# Blind current window of a thyristor suppressor on an HDMI pin

## Problem

One signal line of an HDMI receiver runs from the connector (node A) through a series resistor $R_s$ to the chip pad (node P). A thyristor suppressor on the board connects A to ground, and the chip's own clamp connects P to ground. A discharge is represented by a current source that drives a positive pulse of fixed duration into A. The current rises continuously from zero to a plateau of amplitude $I$.

Use the following model.

1. The circuit is quasi-static: it has no inductance or capacitance, and the devices switch without delay. During the pulse, all current returns to ground through the suppressor and the clamp.
2. The clamp carries no current for $V_P\le V_c$. Above $V_c$ its current $I_c$ obeys $V_P=V_c+R_cI_c$.
3. The suppressor carries no current until $V_A$ reaches the trigger voltage $V_{t1}$, where $V_{t1}>V_c$. It then snaps back to the branch $V_A=V_h+R_tI_t$, and it stays there while its current $I_t$ is at least the holding current $I_h$.
4. The chip fails if the clamp current on the plateau reaches $I_f$. The pulse edges cause no damage, and the resistor and the suppressor withstand all pulses considered.

All values in the table are assumed parameters of this model.

| Quantity | Symbol | Value |
|---|---|---|
| Suppressor trigger voltage | $V_{t1}$ | 13 V |
| Suppressor on-state offset voltage | $V_h$ | 1.5 V |
| Suppressor on-resistance | $R_t$ | 0.3 Ω |
| Suppressor holding current | $I_h$ | 50 mA |
| Clamp turn-on voltage | $V_c$ | 4 V |
| Clamp resistance | $R_c$ | 1 Ω |
| Chip failure current at this pulse duration | $I_f$ | 2 A |
| Line impedance and on-chip termination | $Z_0$ | 50 Ω |

Board 1 has $R_s=0.5\ \Omega$ and board 2 has $R_s=4.7\ \Omega$.

**(a)** Derive the current at which the suppressor fires. For board 1, find the blind window: the amplitudes that destroy the chip while the suppressor stays off.

**(b)** Derive the clamp current after firing, and find all amplitudes that board 1 survives.

**(c)** The handover is called safe if the suppressor fires while the clamp current is still below $I_f$. Derive the condition on $R_s$ and apply it to both boards.

**(d)** For data signals, neither protection device conducts and the pad is terminated by $Z_0$ to signal ground. The reflection coefficient at A must not exceed 0.05. Find the allowed range of $R_s$.

**(e)** Tabulate the outcome on both boards for pulses of 1, 4, 10 and 25 A.

## Solution

### (a) Trigger current and blind window

Write $R=R_s+R_c$ for the resistance of the chip branch. While the clamp conducts, Kirchhoff's voltage law gives

$$V_A=V_P+R_sI_c=V_c+RI_c. \tag{1}$$

Before firing, $I_t=0$, so the whole injected current enters the chip and $I_c=I$. The suppressor fires when Eq. (1) reaches $V_{t1}$, which happens at the current

$$I_{\mathrm{trig}}=\frac{V_{t1}-V_c}{R_s+R_c}. \tag{2}$$

A pulse with $I<I_{\mathrm{trig}}$ leaves the suppressor off, and by premise 4 it destroys the chip if $I\ge I_f$. The blind window is therefore

$$I_f\le I<I_{\mathrm{trig}}. \tag{3}$$

On board 1, $R=1.50\ \Omega$ and

$$I_{\mathrm{trig}}=\frac{13\ \mathrm{V}-4\ \mathrm{V}}{1.50\ \Omega}=6\ \mathrm{A}.$$

**The blind window of board 1 extends from 2 A to 6 A.** At its lower edge, Eq. (1) gives a connector voltage of 7 V, which is 6 V short of the trigger voltage.

### (b) Current sharing after firing

Suppose first that the fired suppressor takes the whole current, so that $V_A=V_h+R_tI$. No voltage then drops across $R_s$, and $V_P=V_A$. This state is consistent with an idle clamp as long as $V_A\le V_c$, that is, up to

$$I_{\mathrm{on}}=\frac{V_c-V_h}{R_t}=\frac{4\ \mathrm{V}-1.5\ \mathrm{V}}{0.3\ \Omega}=8.33\ \mathrm{A}.$$

Above $I_{\mathrm{on}}$ both branches conduct. They share the voltage $V_A$, and Kirchhoff's current law gives $I_t=I-I_c$, so

$$V_h+R_t(I-I_c)=V_c+RI_c.$$

Solving for the clamp current,

$$I_c=\begin{cases}0, & I\le I_{\mathrm{on}},\\ \dfrac{V_h-V_c+R_tI}{R+R_t}, & I>I_{\mathrm{on}}.\end{cases} \tag{4}$$

The suppressor must also hold. On board 1, $I_{\mathrm{trig}}<I_{\mathrm{on}}$, so just after firing it carries all of $I_{\mathrm{trig}}$, which exceeds $I_h$. Its current then grows with $I$, with slope 1 below $I_{\mathrm{on}}$ and slope $R/(R+R_t)$ above. It therefore stays on.

Setting $I_c=I_f$ in Eq. (4) gives the amplitude at which the chip fails although the suppressor conducts:

$$I_{\max}=I_f+\frac{V_c+RI_f-V_h}{R_t}. \tag{5}$$

For board 1,

$$I_{\max}=2\ \mathrm{A}+\frac{7\ \mathrm{V}-1.5\ \mathrm{V}}{0.3\ \Omega}=20.3\ \mathrm{A}.$$

**Board 1 survives in two separate ranges: below 2 A, and from 6 A up to, but not including, 20.3 A.** In the second range the clamp current passes through the blind window on the rising edge, so survival there rests on the premise that the edges cause no damage.

### (c) Condition for safe handover

The largest clamp current before firing is $I_{\mathrm{trig}}$. Safe handover thus requires

$$\frac{V_{t1}-V_c}{R_s+R_c}<I_f.$$

Both $R_s+R_c$ and $I_f$ are positive, so multiplying by the first and dividing by the second preserves the inequality:

$$\boxed{R_s>R_{s,\min}=\frac{V_{t1}-V_c}{I_f}-R_c} \tag{6}$$

The on-state parameters $V_h$ and $R_t$ do not appear in Eq. (6). Lowering either of them raises $I_{\max}$ but leaves the blind window unchanged. With the given data,

$$R_{s,\min}=\frac{13\ \mathrm{V}-4\ \mathrm{V}}{2\ \mathrm{A}}-1\ \Omega=3.50\ \Omega.$$

**Board 1 violates the condition, and board 2 meets it.** On board 2, $R=5.70\ \Omega$ and

$$I_{\mathrm{trig}}=\frac{13\ \mathrm{V}-4\ \mathrm{V}}{5.70\ \Omega}=1.58\ \mathrm{A}<I_f,$$

so the interval (3) is empty. Rearranged as $V_{t1}<V_c+RI_f$, Eq. (6) shows that the handover on this board stays safe for any trigger voltage below 15.4 V.

Here too $I_h<I_{\mathrm{trig}}<I_{\mathrm{on}}$, so the suppressor holds after firing. Equation (5) gives

$$I_{\max}=2\ \mathrm{A}+\frac{15.4\ \mathrm{V}-1.5\ \mathrm{V}}{0.3\ \Omega}=48.3\ \mathrm{A}.$$

Board 2 survives every amplitude below this value, and for these pulses its clamp current stays below $I_f$ on the rising edge as well.

### (d) Upper limit from the signal

The line sees the load $R_s+Z_0$ at A. An incident wave of voltage $V_+$ and its reflection $\Gamma V_+$ produce the voltage $V_+(1+\Gamma)$ and the current $V_+(1-\Gamma)/Z_0$. Their ratio must equal the load:

$$Z_0\frac{1+\Gamma}{1-\Gamma}=R_s+Z_0\quad\Longrightarrow\quad\Gamma=\frac{R_s}{R_s+2Z_0}.$$

Since $\Gamma$ increases with $R_s$, the limit $\Gamma\le\Gamma_{\max}$ becomes

$$R_s\le\frac{2Z_0\Gamma_{\max}}{1-\Gamma_{\max}}=\frac{2\times50\ \Omega\times0.05}{1-0.05}=5.26\ \Omega.$$

Together with Eq. (6), the allowed range in this model is

$$\boxed{3.50\ \Omega<R_s\le5.26\ \Omega}$$

Board 2 lies inside it, with $\Gamma=0.0449$.

### (e) Outcome of the four pulses

For $I<I_{\mathrm{trig}}$ the suppressor is off and $I_c=I$. Otherwise it is on and Eq. (4) applies.

| Board | $I$ (A) | Suppressor | $I_c$ (A) | Chip |
|---|---|---|---|---|
| 1 | 1 | off | 1 | survives |
| 1 | 4 | off | 4 | **fails** |
| 1 | 10 | on | 0.278 | survives |
| 1 | 25 | on | 2.78 | **fails** |
| 2 | 1 | off | 1 | survives |
| 2 | 4 | on | 0 | survives |
| 2 | 10 | on | 0.0833 | survives |
| 2 | 25 | on | 0.833 | survives |

Board 1 survives the 10 A pulse but is destroyed by the smaller 4 A pulse, which falls in its blind window. Under premises 1–4, a pass at one amplitude therefore does not establish survival at lower amplitudes when the window is open. Board 2 satisfies Eq. (6) and survives all four pulses.

A tooth in the curve of plateau clamp current against pulse amplitude rises above $I_f$ on board 1 ($R_s=0.5\ \Omega$) and marks its blind window, from 2 A until the suppressor fires at 6 A. On board 2 ($R_s=4.7\ \Omega$), firing cuts the tooth off at 1.58 A, below the failure current. Beyond $I_{\mathrm{on}}$ both curves rise again according to Eq. (4), reaching $I_f$ at 20.3 A on board 1 and at 48.3 A on board 2.

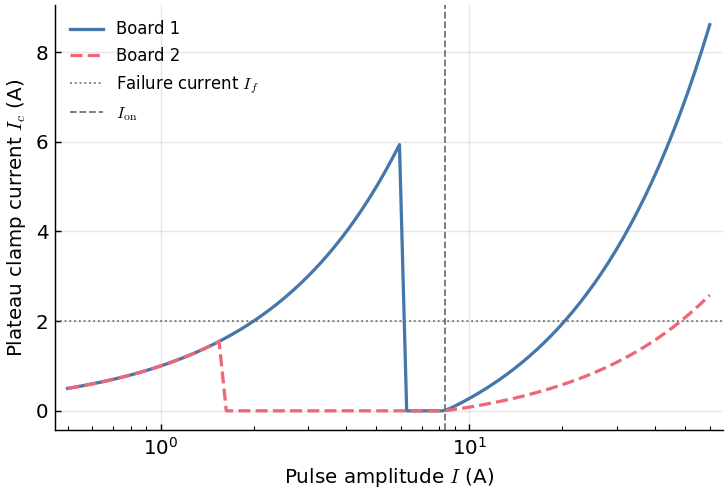

